Lecturer: Light of wavelength λ = 225 nm splits O₂ into two O atoms, and we record an image of the atoms. How do the image and its inversion respond if we change the wavelength, the anisotropy, the energy left in the atoms, or the direction of polarisation, one at a time? For each change, predict sign and size, then calculate.

Student: From what premises?

Lecturer: From a model, to which all our numbers belong. Two atoms of mass m = 16 amu are bound by an assumed energy D = 5.0 eV. The molecules start at rest at one point. Each absorbs one photon, whose momentum we neglect, and the atoms carry no internal energy. They share the excess energy E = hc/λ − D equally, so their speed v₀ obeys mv₀² = E.

The light is linearly polarised along z. We take the angular distribution to be 1 + βP₂(cos θ), with θ measured from the polarisation axis, P₂(u) = (3u² − 1)/2 and an assumed β = 1. The instrument turns each velocity into a displacement by multiplying it by an assumed time τ = 8000 ns. It collects an assumed N = 10000 atoms, with equal efficiency for all velocities, and projects them along y onto the xz plane.

Before projection the atoms lie on a Newton sphere of radius R = τv₀ = τ√(E/m). Here E = 0.510 eV, v₀ = 1754 m/s and R = 14.0 mm.

Student: Projection throws away a coordinate. How can I get it back?

Lecturer: By cylindrical symmetry about z. Let the density of the cloud be F(r,z), with r² = x² + y², smooth and rapidly decaying. The image is P(x,z) = ∫F dy, taken over all y. Differentiation gives (1/x)∂P/∂x = ∫G dy, where G = (1/r)∂F/∂r.

Now fix a radius r, put x² = r² + w² and integrate over w from 0 to ∞. G is evaluated at the radius r′ = √(r² + w² + y²), so polar coordinates in the half plane (w,y) give π∫[r to ∞] G r′ dr′ = −πF(r,z). Since dw/x = dx/√(x² − r²), we have the inverse Abel transform

F(r,z) = −(1/π) ∫[r to ∞] (∂P/∂x) dx/√(x² − r²).   (1)

An atom of speed v lies at the distance s = √(r² + z²) = τv from the origin. The volume element s² ds dΩ, with Ω the solid angle, gives the number of atoms per unit speed,

p(v) = τ³v² ∫F dΩ.   (2)

Student: But a thin sphere isn't smooth. And shouldn't its image be a ring with nothing inside?

Lecturer: Treat it as the limit of narrow smooth shells,

F = N δ(s − R) [1 + βP₂(z/s)]/(4πR²).

At an image radius ρ = √(x² + z²) below R, the line of sight crosses the sphere twice, at y = ±Y with Y = √(R² − ρ²). At each crossing the delta function contributes 1/|∂s/∂y| = R/Y. Hence

P(x,z) = N [1 + βP₂(z/R)]/(2πRY)   (3)

inside the disc, and P = 0 outside. The disc is filled, and its centre has the brightness

P₀ = N(1 − β/2)/(2πR²),   (4)

which is 4.04 atoms per mm².

Student: First change, then: shorten the wavelength to 223 nm at fixed N and β. That is less than one percent. With the square root, shouldn't the radius move by half as much?

Lecturer: The root is taken of the excess energy. D is fixed, so the whole gain in photon energy goes into E, and

d ln R/d ln λ = −hc/(2λE) = −5.40.

A shortening by 0.889 % should therefore enlarge the radius by about 4.80 %. The same atoms then cover an area that grows as R², so to first order the centre dims by twice that, 9.60 %.

Student: The full formulas give E = 0.560 eV and R = 14.7 mm, a growth of 4.73 %. By (4), P₀ varies as 1/E and falls by 8.83 %. Both signs are as predicted.

For the second change, restore the wavelength and lower β to an assumed −0.5. No speed changes. Why should the centre respond, when that is where slow atoms would land?

Lecturer: The centre also receives fast atoms flying along ±y, at right angles to the polarisation. Lowering β moves atoms from the poles to the equator, so the centre must brighten. Because P₂(0) = −1/2, each unit decrease of β adds half the isotropic brightness N/(2πR²), which is 8.08 per mm². Expect a gain of 6.06 per mm².

Student: Equation (4) gives 10.1 per mm², which is that gain and a factor of 2.50. Yet P₂ integrates to zero over the sphere, so (2) gives p(v) = Nδ(v − v₀) for both values of β. A brighter centre need not mean slower atoms.

Lecturer: Third change: restore β and make some atoms slow. Let half the molecules leave an assumed total Δ = 0.3 eV as internal energy in their two atoms, with the same β in both channels.

Student: Equal numbers of atoms. Shouldn't the two shells come out equally strong in F?

Lecturer: Equation (1) is linear, so it returns both shells, but the inner one packs its atoms onto a smaller sphere. Δ exceeds half of E, so that sphere has less than half the area of the outer one. Its density, integrated across the shell, should be more than twice as large.

Student: Its radius is R√(1 − Δ/E) = 9.01 mm. Integrating ∫F dΩ over s across a shell gives its number of atoms divided by its squared radius. The ratio of inner to outer is therefore E/(E − Δ) = 2.43. If I read those integrals as populations, I would assign the slow channel the share E/(2E − Δ) = 70.8 %.

Lecturer: The factor v² in (2) cancels the inverse square and restores the share of one half. In the image, (4) applied to each shell shows the centre brightening by the factor [1 + E/(E − Δ)]/2 = 1.71.

Last change: return to the single shell and tilt the polarisation by γ = 20° from z towards y.

Student: That just rotates the sphere. How could the speed distribution change?

Lecturer: The true one stays the same, but the rotated cloud lacks the symmetry about z that (1) requires. For positive β, more atoms now fly along the line of sight, the middle of the image brightens, and I predict that the inversion reports false slow atoms. Reversing γ mirrors the cloud in y and leaves the image unchanged, so the effect is even in γ. It also vanishes for β = 0. Expect a false fraction of order βγ², with γ in radians, which here is 12 %.

Student: We have just seen that a brighter centre need not mean slow atoms. Couldn't the inversion absorb it all in a different β?

Lecturer: Calculate. The cosine of the angle from the new axis is (y sin γ + z cos γ)/R. Averaging its square over y = ±Y removes the cross term, and (3) becomes

P = N [1 − β/2 + (3β/2)(z² cos²γ + Y² sin²γ)/R²]/(2πRY).

In (3) the product PY is independent of x for every β. Here it depends on x through Y², so no change of β can absorb that term. It adds to P a piece proportional to Y. A uniform ball of radius R and density B projects as 2BY, so (1) returns a ball with

B = 3Nβ sin²γ/(8πR³).

Multiplying by the volume 4πR³/3 shows that the ball holds the fraction

f = (β/2) sin²γ

of the atoms. The remaining terms have the form (3), with N(1 − f) atoms and the apparent anisotropy

β′ = β cos²γ/(1 − f).

Student: Then (2) gives a false continuum p(v) = 3fNv²/v₀³ below v₀, holding 5.85 % of the atoms. That has the predicted sign and order. The peak stays at v₀, and its anisotropy falls from 1 to 0.938. But for negative β, wouldn't the ball have a negative density?

Lecturer: It would. For β = −0.5 the same tilt gives f = −2.92 % and β′ = −0.429. No cloud has a negative density, so that result reveals the broken symmetry premise. The false continuum follows the sign of β, while the anisotropy of the peak obeys

β′/β = (1 − sin²γ)/[1 − (β/2) sin²γ].

For any nonzero β below 2, and a tilt between zero and a right angle, this ratio lies between 0 and 1: the tilt makes the peak look more isotropic for either sign of β.

How fast does the peak lose its anisotropy as the tilt grows? The plot shows β′/β against γ for β = 3/2, 1 and −0.500: every curve falls from 1 to 0 at a right angle, staying above the small-β limit cos²γ for positive β and below it for negative β. At our tilt of 20°, the peak keeps 93.8 % of its anisotropy for β = 1, but only 85.8 % for β = −0.500.

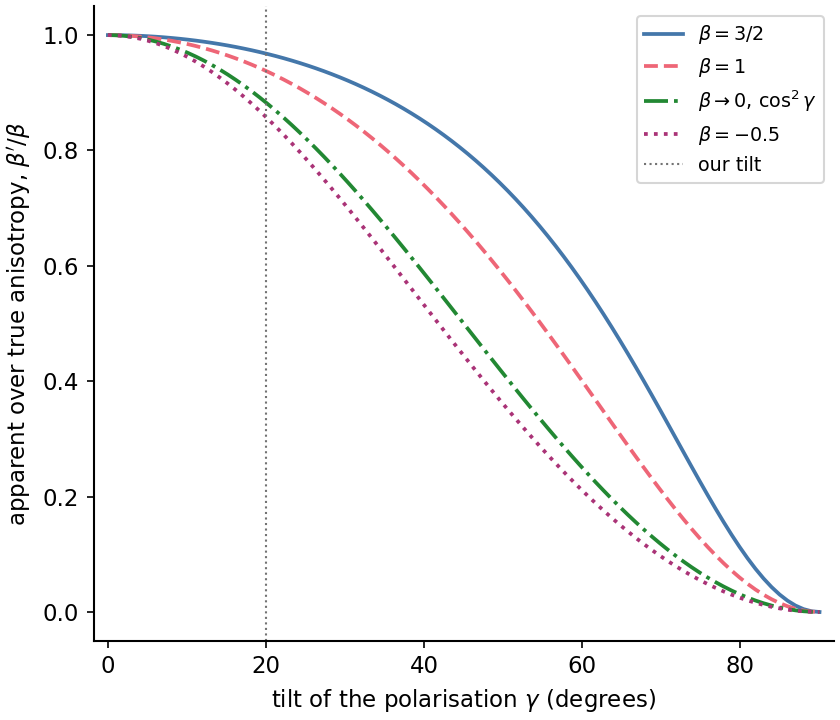

